\section*{High--low frequency trap capacitance and its finite-frequency error}

\subsection*{1. Premises and conventions}

An n-type Si/SiO$_2$ capacitor has the oxide capacitance $C_{\rm ox}$. All capacitances, conductances and charges are per unit area. Small signals vary as $e^{j\omega t}$, and an admittance $Y$ is written as the complex capacitance $\tilde C=Y/(j\omega)=C-jG/\omega$. The premises are:
\begin{enumerate}
\item The low- and high-frequency readings are taken at the same dc gate voltage and the same surface potential $\psi_s$, which is uniform over the area.
\item Conduction electrons are nondegenerate and stay in equilibrium with the bulk during the signal, so their surface density obeys $n_s\propto e^{q\psi_s/kT}$. Holes are left out.
\item The traps lie at the interface and exchange electrons with the conduction band alone. Their density $D_{\rm it}$, per area and energy, and their capture coefficient $c_n$ do not depend on energy.
\item The oxide is lossless, and leakage and series resistance are zero.
\end{enumerate}

\subsection*{2. One trap level}

A trap at energy $E$ is filled with probability $f$, which obeys
\begin{equation}
\frac{df}{dt}=c_n n_s(1-f)-e_n f .
\label{rate}
\end{equation}
The trap level and the band edge at the interface shift together, so the emission rate $e_n$ stays constant during the signal. In equilibrium $f=f_0$ and $e_nf_0=c_nn_s(1-f_0)$, which gives $c_nn_s+e_n=c_nn_s/f_0$.

\textbf{Predict:} which terms survive when $\psi_s$ receives a small change $\delta\psi_s$?

The density changes by $\delta n_s=n_s\,q\,\delta\psi_s/kT$. The first-order part of \eqref{rate} is
\begin{equation}
j\omega\,\delta f=c_nn_s(1-f_0)\frac{q\,\delta\psi_s}{kT}-\frac{c_nn_s}{f_0}\,\delta f .
\end{equation}
With the convention $\tau=1/(c_nn_s)$, multiplication by $f_0\tau$ and rearrangement give
\begin{equation}
\delta f=\frac{f_0(1-f_0)}{1+j\omega\tau f_0}\,\frac{q\,\delta\psi_s}{kT}.
\label{df}
\end{equation}
A level thus relaxes with the time $f_0\tau$. At the Fermi level, where $f_0=1/2$, this time is $\tau/2$.

\subsection*{3. The continuum}

The trapped charge changes by $\delta Q_{\rm it}=-q\int D_{\rm it}\,\delta f\,dE$. The trap capacitance is $\tilde C_{\rm it}=-\delta Q_{\rm it}/\delta\psi_s$, with the energy range extended to the whole axis.

\textbf{Predict:} which variable removes the Fermi function from the integral?

The occupancy itself does. From $f_0=[1+e^{(E-E_F)/kT}]^{-1}$ follows $f_0(1-f_0)\,dE/kT=-df_0$, and $f_0$ runs from 1 to 0 as $E$ rises. Therefore
\begin{equation}
\tilde C_{\rm it}=q^2D_{\rm it}\int_0^1\frac{df_0}{1+j\omega\tau f_0}.
\end{equation}
Define $C_{\rm it}=q^2D_{\rm it}$ and $x=\omega\tau$. Multiplying numerator and denominator by $1-jxf_0$ separates the two parts:
\begin{equation}
\tilde C_{\rm it}=C_{\rm it}\,(A-jB),
\label{AB}
\end{equation}
\begin{equation}
A=\int_0^1\frac{df_0}{1+x^2f_0^2}=\frac{\arctan x}{x},\qquad
B=\int_0^1\frac{xf_0\,df_0}{1+x^2f_0^2}=\frac{\ln(1+x^2)}{2x}.
\end{equation}
For $x\to0$, $A\to1$ and $B\to0$: all traps follow. For $x\to\infty$, both vanish: no trap follows.

\subsection*{4. The capacitor as a circuit}

Let $Q_s$ be the semiconductor charge without the traps, and let $C_s=-dQ_s/d\psi_s$. Charge neutrality gives the gate charge $\delta Q_G=(C_s+\tilde C_{\rm it})\,\delta\psi_s$. The gate voltage changes by $\delta V_G=\delta Q_G/C_{\rm ox}+\delta\psi_s$. Dividing by $\delta Q_G$ yields
\begin{equation}
\frac1{\tilde C}=\frac1{C_{\rm ox}}+\frac1{C_s+\tilde C_{\rm it}} .
\label{series}
\end{equation}

\textbf{Predict:} how do two readings eliminate $C_s$?

In the low-frequency limit, \eqref{series} gives $(1/C_{\rm lf}-1/C_{\rm ox})^{-1}=C_s+C_{\rm it}$. If no trap follows the high frequency, it gives $(1/C_{\rm hf}-1/C_{\rm ox})^{-1}=C_s$. Subtraction leaves
\begin{equation}
C_{\rm it}=\left(\frac1{C_{\rm lf}}-\frac1{C_{\rm ox}}\right)^{-1}-\left(\frac1{C_{\rm hf}}-\frac1{C_{\rm ox}}\right)^{-1}.
\label{hilo}
\end{equation}

\subsection*{5. A finite high frequency}

Now let the high-frequency reading be $\tilde C=C_m-jG_m/\omega$ at finite $x$. Removing the oxide from the complex reading gives $C_p-jG_p/\omega=C_{\rm ox}\tilde C/(C_{\rm ox}-\tilde C)$. Its real part is
\begin{equation}
C_p=C_{\rm ox}\,\frac{C_m(C_{\rm ox}-C_m)-(G_m/\omega)^2}{(C_{\rm ox}-C_m)^2+(G_m/\omega)^2}.
\label{remove}
\end{equation}
By \eqref{AB} and \eqref{series}, $C_p=C_s+C_{\rm it}A$ and $G_p/\omega=C_{\rm it}B$.

\textbf{Predict:} does the part $C_{\rm it}A$ raise or lower the extracted trap capacitance?

It is subtracted together with $C_s$, so it lowers the result. The extracted value is
\begin{equation}
C_{\rm it}^{\rm ext}=(C_s+C_{\rm it})-C_p
=C_{\rm it}\left[1-\frac{\arctan(\omega\tau)}{\omega\tau}\right].
\label{error}
\end{equation}
The bracket is the fraction that is retained; the fraction lost is $\arctan(\omega\tau)/(\omega\tau)$. Since
\begin{equation}
1-A=\int_0^1\frac{x^2f_0^2}{1+x^2f_0^2}\,df_0 ,
\end{equation}
the retained fraction rises steadily with $x$ from 0 to 1. Its leading term for small $x$ is $x^2/3$. Moving the surface Fermi level towards the conduction band raises $n_s$, shortens $\tau$ and so reduces the retained fraction at fixed $\omega$.

\subsection*{6. If the conductance is ignored}

Suppose $C_m$ alone is inserted for $C_{\rm hf}$ in \eqref{hilo}. With $g=G_p/\omega$, the real part of the series combination is
\begin{equation}
C_m=C_{\rm ox}\,\frac{C_p(C_{\rm ox}+C_p)+g^2}{(C_{\rm ox}+C_p)^2+g^2}.
\end{equation}

\textbf{Predict:} does $(1/C_m-1/C_{\rm ox})^{-1}$ return $C_p$?

Write $C_m=C_{\rm ox}N/M$, with $N$ and $M$ the numerator and denominator above. Then $M-N=C_{\rm ox}(C_{\rm ox}+C_p)$, and
\begin{equation}
\left(\frac1{C_m}-\frac1{C_{\rm ox}}\right)^{-1}=\frac{C_{\rm ox}N}{M-N}
=C_p+\frac{g^2}{C_{\rm ox}+C_p}.
\end{equation}
The subtracted term is too large, so the extracted value falls below \eqref{error}:
\begin{equation}
C_{\rm it}^{\rm naive}=C_{\rm it}(1-A)-\frac{C_{\rm it}^2B^2}{C_{\rm ox}+C_s+C_{\rm it}A}.
\label{naive}
\end{equation}

\subsection*{7. The semiconductor capacitance in depletion}

The illustration needs $C_s$. Let the donor density $N_D$ be uniform and fully ionised, and let $v(z)\ge0$ be the upward band bending divided by $kT$. Then $n=N_De^{-v}$, and Poisson's equation reads
\begin{equation}
\frac{d^2v}{dz^2}=\frac{1-e^{-v}}{L_D^2},\qquad L_D=\sqrt{\frac{\varepsilon_s kT}{q^2N_D}} .
\end{equation}
Multiplying by $dv/dz$ and integrating from the bulk, where $v$ and $dv/dz$ vanish, gives $(dv/dz)^2=2(e^{-v}+v-1)/L_D^2$. With the surface value $u=-q\psi_s/kT$, Gauss's law gives $Q_s=(\varepsilon_s kT/qL_D)\sqrt{2(e^{-u}+u-1)}$. Differentiation yields
\begin{equation}
C_s=\frac{q}{kT}\frac{dQ_s}{du}=\frac{\varepsilon_s}{L_D}\,\frac{1-e^{-u}}{\sqrt{2(e^{-u}+u-1)}},\qquad n_s=N_De^{-u}.
\end{equation}

\subsection*{8. Numerical illustration close to the conduction band}

Take a model Si/SiO$_2$ capacitor at 300 K with $N_D=$ 10¹⁷ cm$^{-3}$, an oxide of 5 nm, an upward surface band bending of 0.12 eV and a high frequency $\omega/2\pi=$ 10⁶ s$^{-1}$. The relative permittivity of Si is 11.7 (compiled value, Ioffe Institute). Assumed parameters are the oxide permittivity 3.9, $D_{\rm it}=$ 10¹² eV$^{-1}$cm$^{-2}$, $c_n=$ 10⁻⁸ cm$^3$s$^{-1}$ and the effective conduction-band density $N_c=$ 2.5 × 10¹⁹ cm$^{-3}$.

The surface density is $n_s=$ 9.64 × 10¹⁴ cm$^{-3}$. The surface Fermi level lies $kT\ln(N_c/n_s)=$ 0.263 eV below the conduction band edge, closer to it than midgap is for the compiled gap of 1.12 eV (Wing 2021). Extending the trap integral above the band edge adds the share $n_s/(n_s+N_c)=$ 3.9 × 10⁻⁵ of the static trap capacitance.

The time constant is $\tau=$ 104 ns, so $\omega\tau=$ 0.652. The model gives these values:

\begin{center}
\begin{tabular}{lr}
Quantity & nF\,cm$^{-2}$\\
\hline
$C_{\rm ox}$ & 690.63\\
$C_s$ & 293.64\\
$C_{\rm it}$ & 160.22\\
$C_{\rm lf}$ & 273.88\\
$C_m$ & 267.76\\
$G_m/\omega$ & 16.338
\end{tabular}
\end{center}

\textbf{Predict:} what trap density do these readings yield without a correction for $\omega\tau$?

Equation \eqref{remove} gives $C_p=$ 435.63 nF\,cm$^{-2}$. Subtracting it from $C_s+C_{\rm it}$ leaves $C_{\rm it}^{\rm ext}=$ 18.2 nF\,cm$^{-2}$, or an apparent density of 1.14 × 10¹¹ eV$^{-1}$cm$^{-2}$. This is 11.4 \% of the density put into the model. Ignoring the conductance lowers the retained share to 10.3 \%. Dividing $C_{\rm it}^{\rm ext}$ by $1-\arctan(\omega\tau)/(\omega\tau)=$ 0.114 restores $C_{\rm it}$.

The upward surface band bending is varied in the plot of the retained fraction $1-\arctan(\omega\tau)/(\omega\tau)$ for three high frequencies, with $T=$ 300 K, $N_D=$ 10¹⁷ cm$^{-3}$ and $c_n=$ 10⁻⁸ cm$^3$s$^{-1}$ held fixed. Each curve falls towards small bending, where the surface Fermi level approaches the conduction band; the vertical line marks the bending of the illustration. A tenfold higher frequency moves the curve by $kT\ln 10=$ 0.0595 eV towards smaller bending.

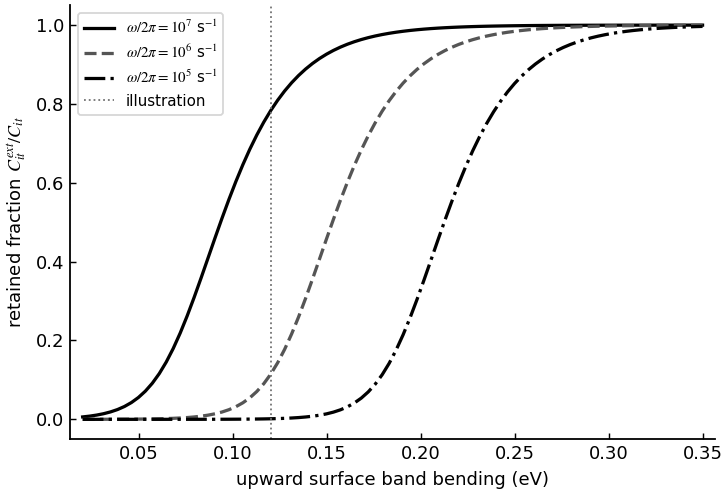

